The Guillemin–Zener function: scaling, limits and crossovers

1. Scaling

One electron moves in the field of two fixed point nuclei, each of charge Ze, a distance R apart. The treatment is nonrelativistic. Lengths are in bohr (a₀) and energies in hartree. With r₁ and r₂ the distances of the electron from the nuclei,

H = −½∇² − Z/r₁ − Z/r₂.

The electron mass, ħ and the Coulomb coupling to a nucleus define one length, a₀/Z, and one energy, Z² hartree. In these units H describes two unit charges a distance ρ = ZR apart. The electronic energy Eel and the total energy U, which includes the nuclear repulsion Z²/R, therefore have the forms

Eel = Z²ε(ρ),  U = Z²[ε(ρ) + Z/ρ].  (1)

For the electron, small R and small Z are the same regime, and so are large R and large Z.

In the spheroidal coordinates ξ = (r₁ + r₂)/R ≥ 1 and η = (r₁ − r₂)/R, with −1 ≤ η ≤ 1, the Guillemin–Zener functions are

ψg = exp(−αξ) cosh βη,  ψu = exp(−αξ) sinh βη,  (2)

with positive, dimensionless α and β. Inversion reverses η, so by the variational principle ψg bounds the lowest σg level from above and ψu the lowest σu level. Since

exp(−αξ + βη) = exp{−[(α − β)r₁ + (α + β)r₂]/R},

the choice α = β gives the sum or difference of two 1s functions with exponent 2α/R. This is the Finkelstein–Horowitz function. The further choice α = β = ρ/2 gives these orbitals the free-atom exponent Z.

2. The energy and its minimum

The volume element is (R/2)³(ξ² − η²) dξ dη dφ. For a function independent of the azimuth φ,

|∇ψ|² = (4/R²)[(ξ² − 1)(∂ψ/∂ξ)² + (1 − η²)(∂ψ/∂η)²]/(ξ² − η²),

and 1/r₁ + 1/r₂ = 4ξ/[R(ξ² − η²)]. Let Aₙ be the integral of ξⁿ exp(−2αξ) over ξ ≥ 1. Let Cₙ and Dₙ be the integrals of ηⁿ cosh²βη and ηⁿ sinh²βη over −1 ≤ η ≤ 1. The expectation value of H for ψg is

Eel = {(2/R²)[α²(A₂ − A₀)C₀ + β²A₀(D₀ − D₂)] − (4Z/R)A₁C₀}/(A₂C₀ − A₀C₂).  (3)

For ψu the letters C and D are interchanged. Integration gives

A₁/A₀ = 1 + 1/(2α),  A₂/A₀ = 1 + 1/α + 1/(2α²),
C₀ = (sinh 2β)/(2β) + 1,  D₀ = C₀ − 2,
C₂ = (sinh 2β)/(2β) − (cosh 2β)/(2β²) + (sinh 2β)/(4β³) + 1/3,  D₂ = C₂ − 2/3.

The parity enters through two functions of β:

σg: κ = β²(D₀ − D₂)/C₀,  μ = C₂/C₀;
σu: κ = β²(C₀ − C₂)/D₀,  μ = D₂/D₀.  (4)

For both states,

ε = {(2/ρ²)(α + ½ + κ) − (4/ρ)[1 + 1/(2α)]}/N,
N = 1 + 1/α + 1/(2α²) − μ.  (5)

The optimal α and β thus depend on Z and R through ρ alone. Define p > 0 by p² = −ρ²ε/2. Multiplying (5) by ρ²N/2 separates the two parameters:

{α + ½ + p²[1 + 1/α + 1/(2α²)] − ρ(2 + 1/α)} + {κ − p²μ} = 0.  (6)

At the minimum ε, and hence p, is stationary in α and β. Each brace is then stationary at fixed p, which gives

α³ + (ρ − p²)α − p² = 0,  p² = κ′(β)/μ′(β).  (7)

By Descartes' rule of signs the cubic has one positive root. Solving it for ρ = p²(1 + α)/α − α² and inserting this in (6) gives

2(α + ½)² − p²[1 + 2/α + 1/(2α²)] + κ − p²μ = 0.  (8)

A chosen β fixes p by (7). The left side of (8) increases monotonically with α and so fixes α, and ρ follows. For a prescribed ρ one instead solves (7) at a trial p, recomputes p from (5), and repeats.

3. Small and large α and β

With the weight exp(−2αξ), the mean of ξ − 1 is 1/(2α). For α ≪ ½ the function extends to ξ ≫ 1, where ξ ≈ 2r/R and η ≈ cos θ in polar coordinates about the midpoint. For α ≫ ½ it is confined to distances from the internuclear segment that are small compared with R.

For β ≪ 1, expansion of the moments gives

σg: κ = (2/15)β⁴ + O(β⁶),  μ = 1/3 + (4/45)β² + O(β⁴);
σu: κ = 2 + (2/105)β⁴ + O(β⁶),  μ = 3/5 + (4/175)β² + O(β⁴).  (9)

The constant term of κ is l(l + 1), with l = 0 for σg and l = 1 for σu. To leading order the second condition in (7) gives β² = p²/3 for σg and β² = 3p²/5 for σu.

For β ≫ 1, put w = 4β exp(−2β). Dropping the decaying exponentials in the moments leaves C₀, D₀ = (1 ± w)/w and C₂, D₂ = (μ∞ ± w/3)/w. To first order in w, with the upper signs for σg,

κ = κ∞ ∓ w(κ∞ + 2β²/3),  κ∞ = β − ½,
μ = μ∞ ± w(1/3 − μ∞),  μ∞ = 1 − 1/β + 1/(2β²).  (10)

The two parities therefore share all powers of 1/β and differ by exponentially small terms.

4. The united atom, ρ → 0

At R = 0 the Hamiltonian is hydrogenic with charge 2Z. Its lowest even level is 1s, with ε = −2, and its lowest odd level is 2p, with ε = −½.

Put α = xρ, so that exp(−αξ) tends to exp(−2xZr) and keeps a finite size at fixed x. Without approximation, (5) becomes

ε = [2x² − 4x + 4κx²/(1 + 2α)]/[1 + 2(1 − μ)α²/(1 + 2α)].  (11)

Both p and β are of order ρ. By (9), replacing κ and μ with their values at β = 0 changes ε by O(ρ⁴). The Guillemin–Zener and Finkelstein–Horowitz energies therefore agree through order ρ³.

For σg, (11) reduces to

ε = (2x² − 4x)[1 − (4/3)x²ρ² + (8/3)x³ρ³] + O(ρ⁴).

The minimum lies at x = 1 − (4/3)ρ² + O(ρ³). Its displacement from x = 1 affects the energy at fourth order, so

α = ρ − (4/3)ρ³ + O(ρ⁴),  β ≈ ρ/√3,
εg = −2 + (8/3)ρ² − (16/3)ρ³ + O(ρ⁴).  (12)

Thus α tends to ZR, and ψg tends to exp(−2Zr), the exact united-atom ground state.

For σu the term in κ survives, and (11) gives

ε = 10x² − 4x − 16x³ρ + O(ρ²).

The condition 20x − 4 − 48x²ρ = 0 yields

α = ρ/5 + (12/125)ρ² + O(ρ³),  β ≈ (√3/5)ρ,
εu = −2/5 − (16/125)ρ + O(ρ²).  (13)

The sinh function misses the united-atom energy by Z²/10 hartree. Its limit is cos θ exp(−2Zr/5), whereas the 2p eigenfunction is r cos θ exp(−Zr). The 2p function contains a factor r that no choice of α and β supplies. Because r cos θ = Rξη/2, the modified function ξψu, with α = ρ/2 and β → 0, does tend to the 2p state.

5. The separated atoms, ρ → ∞

First omit the terms in w. With ζ = (α + β)/ρ and d = α − β, (5) and (10) give

ε = [ζ²/2 − ζ − 1/ρ + d/(ζρ²) + (1/ζ − ½)d²/ρ²]/[1 − 2d/(ζ²ρ² − d²)].  (14)

Expand to second order in ζ − 1 and d, keeping the leading power of 1/ρ in each coefficient:

ε ≈ −½ − 1/ρ + ½(ζ − 1)² + (ζ − 1)d/ρ² + d²/(2ρ²) − 2d/ρ³.

The minimum has d ≈ 2/ρ and ζ − 1 ≈ −2/ρ³. For both parities,

α = ρ/2 + 1/ρ + O(ρ⁻²),  β = ρ/2 − 1/ρ + O(ρ⁻²),
ε = −½ − 1/ρ − 2/ρ⁴ + O(ρ⁻⁶).  (15)

Both parameters tend to ZR/2, and the functions tend to exp(−Zr₂) ± exp(−Zr₁), built from the exact atomic ground state. The cosh function thus has two exact limits, and the sinh function has one.

The term −1/ρ is the attraction of the electron to the distant nucleus. The term −2/ρ⁴ is polarization. It requires d ≠ 0 and is therefore absent from the Finkelstein–Horowitz energy.

To compare it with perturbation theory, use the length unit a₀/Z and measure r and z from nucleus 2, with z pointing towards nucleus 1. The distant nucleus adds the dipole potential −fz, with f = 1/ρ². The factor containing d multiplies the atomic orbital by 1 + 2fz to first order. The first-order Schrödinger equation is solved instead by the factor 1 + fz(1 + r/2), which gives the second-order energy

−f²⟨z²(1 + r/2)⟩ = −(9/4)f²,

the average being taken over the 1s state. The Guillemin–Zener function recovers 8/9 of this coefficient.

Now restore the terms in w. A small change in the second brace of (6) shifts ε by 2/(ρ²N) times that change; the readjustment of α and β enters at second order. By (10) the change is ∓wB, where

B = κ∞ + 2β²/3 + p²(1/3 − μ∞).

With κ∞ and μ∞, (7) gives p² = β³/(β − 1). The terms of order β² in B then cancel, leaving

B = 4β/3 − 2/3 − 1/[6(β − 1)].

From (15), N ≈ 4/ρ, w ≈ 2ρ(1 + 2/ρ) exp(−ρ) and B ≈ (2ρ/3)(1 − 1/ρ). The splitting of the two variational energies is

εu − εg = 4wB/(ρ²N) = (4/3)ρ exp(−ρ)[1 + 1/ρ + O(ρ⁻²)].  (16)

Adding half of it to (15) gives the large-ρ form for the odd state,

εu ≈ −½ − 1/ρ − 2/ρ⁴ + (2/3)(ρ + 1) exp(−ρ).  (17)

6. Crossovers of the σu state

Solving (5) and (7) gives the following optimal parameters and energies. The last two columns are the limiting forms of εu.

ρ | α | β | εu | form (13) | form (17)
0.5 | 0.129 | 0.188 | -0.4706 | -0.4640 | –
1 | 0.329 | 0.407 | -0.5487 | -0.5280 | –
2 | 0.900 | 0.904 | -0.6658 | -0.6560 | -0.8543
3 | 1.502 | 1.413 | -0.7011 | -0.7840 | -0.7253
4 | 2.064 | 1.910 | -0.6954 | – | -0.6968
8 | 4.101 | 3.887 | -0.6236 | – | -0.6235

The boundaries between the regimes of Section 3 follow from (8): α reaches ½ at ρ = 1.33, and β reaches 1 at ρ = 2.19. The energy forms (13) and (17) intersect at ρ = 2.68. The small-ρ form is the closer one at ρ = 2, and the large-ρ form at ρ = 3. Since εu starts from −2/5 and approaches −½ from below, it has a minimum at finite ρ.

How well do the two limiting forms cover the region between them? The plot compares (13) and (17) with εu, optimized in α and β at each ρ, and holds for every Z. The optimized energy stays near the line (13) up to about ρ = 2 and merges with (17) near ρ = 4, but at their intersection, ρ = 2.68, both forms lie well below it.

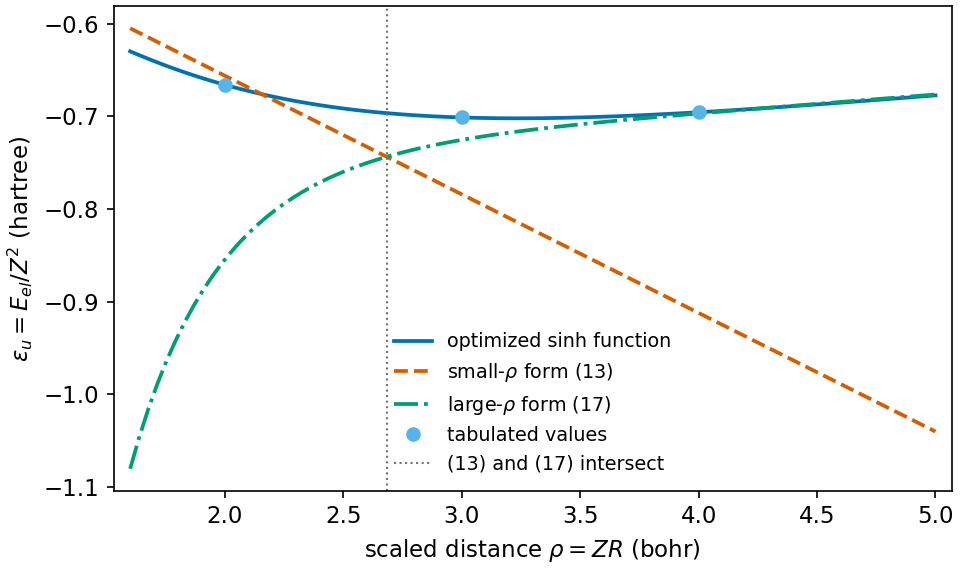

The ratio β/α starts at √3 by (13) and approaches 1 from below by (15), so it passes through 1. Setting α = β in (8) locates the crossing at α = β = 0.924 and ρ = 2.04. There the optimal Guillemin–Zener function is itself a Finkelstein–Horowitz function. For σg the ratio is below 1 in both limits.

A last crossover separates the exponential repulsion from the polarization attraction. By (1) and (17), U/Z² contains the Coulomb term (Z − 1)/ρ, which dominates the interaction at large ρ when Z > 1. For H₂⁺ it vanishes, and

U + ½ ≈ −2/R⁴ + (2/3)(R + 1) exp(−R).

On the large-R side the two terms balance at R = 11.0 bohr. Beyond that distance lies a minimum, at the larger root of R⁶ exp(−R) = 12, which is R = 12.8 bohr. Its depth in this asymptotic form is 1.34 meV. Full optimization of (5) at the same distance gives a binding energy of 1.37 meV.

7. H₂⁺ at R = 2 bohr

Take Z = 1 and R = 2 bohr, or 1.06 Å. Energies in the table are in hartree.

Quantity | σu (sinh) | σg (cosh)
α | 0.9004 | 1.3540
β | 0.9042 | 0.9191
Eel | -0.66581 | -1.10244
U | -0.16581 | -0.60244
U, optimized with α = β | -0.16581 | -0.58651
U, Rayleigh–Ritz | -0.16753 | -0.60263

The last row is the lowest eigenvalue of H, plus the nuclear repulsion, in the basis (ξ − 1)ⁱηʲ exp(−ξ). Here i = 0, …, 5, with j = 1, 3, 5 for σu and j = 0, 2, 4 for σg. These values are upper bounds too. The error of the Guillemin–Zener energy is therefore at least 1.72 millihartree for σu and at least 0.19 millihartree for σg.

Releasing the constraint α = β lowers the σg energy by 15.9 millihartree. It lowers the σu energy by just 1.9 × 10⁻⁷ hartree, because this distance lies close to the crossing at ρ = 2.04. The σu energy is 9.09 eV above that of a hydrogen atom and a distant proton, and 11.9 eV above the σg energy.

By (1), the same α and β are optimal for every pair of equal charges with the same ρ. For Z = 3 the corresponding distance is 0.667 bohr, where the σu state has Eel = -5.992 hartree and U = 7.508 hartree.